# Oral examination: choosing an alloy to reveal the vacancy wind

**Examiner:** You can measure the interdiffusion coefficient $\tilde D$ to 10 %. Which alloy would show that Darken's equation is incomplete?

**Student:** Darken builds $\tilde D$ from the tracer diffusivities $D_A^*$ and $D_B^*$, as if different atoms moved independently. But successive exchanges with one vacancy correlate their motions. Manning's theory adds this "vacancy wind" for a random alloy, here bcc. I need a large relative gap between the two predictions.

**Examiner:** Ask for a gap of 20 %, twice your error. Assume that the tracer diffusivities and the thermodynamic factor are well known.

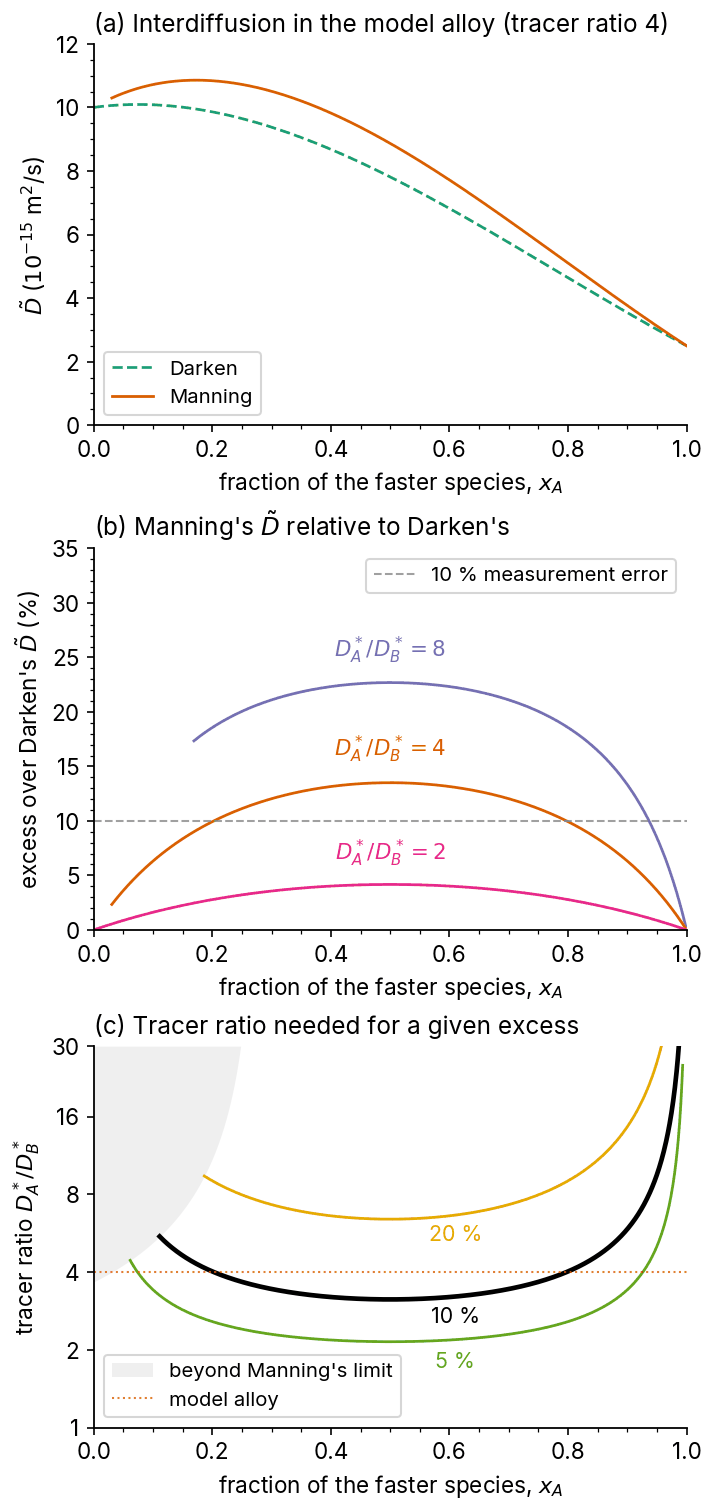

**Student:** In panel (b), the curve for tracer ratio 4 never gets there. The one for 8 does, and it peaks at equal parts. There the excess is $0.375\,[(r-1)/(r+1)]^2$, with $r=D_A^*/D_B^*$. For $r=8$ that is $0.375\times(7/9)^2=0.227$, or about 23 %.

**Examiner:** Is 8 more than you need?

**Student:** Somewhat. The lowest point of the yellow curve in panel (c) gives the smallest ratio that will do, and 8 lies above it.

**Examiner:** Now suppose the fast metal A is expensive, and you'd settle for 10 %.

**Student:** Then I'd use little of it. At $x_A=0.9$ the ratio-8 curve still shows about 13 %. The formula is symmetric in composition, so $x_A=0.1$ should give the same.

**Examiner:** Find $x_A=0.1$ and ratio 8 in panel (c).

**Student:** That's in the grey region. And in panel (b) the ratio-8 curve only begins near 0.17. So my alloy doesn't exist in this model?

**Examiner:** Why not? Let A jump as fast as you like.

**Student:** A rare A atom would mostly swap back and forth with the same vacancy. To get further, it needs the slow B atoms to move the vacancy around. Faster jumps then add little to its tracer diffusion, so the tracer ratio has a ceiling.

**Examiner:** How high is it for a trace of A?

**Student:** The grey edge meets the left axis a little below 4. Manning's limit there is $1/(1-f_0)$, where $f_0=0.727$ is the bcc tracer correlation factor: $1/0.273\approx3.7$.

**Examiner:** And if a real dilute alloy has a measured ratio of 8?

**Student:** Then it isn't Manning's random alloy, and I shouldn't use these curves for it.

**Examiner:** Back to the 20 % target. How little A can you use at ratio 8?

**Student:** The curve climbs through 20 % at about $x_A=0.25$. I'd still choose equal parts if I can afford it: the excess is larger, and the flat top forgives an error in composition.

**Examiner:** How far do you trust the thresholds?

**Student:** As planning values. Simulated vacancy walks at $x_A=2/3$ and ratio 3.5 gave an excess of 14 %, against Manning's 11 %, and the result still depended on walk length.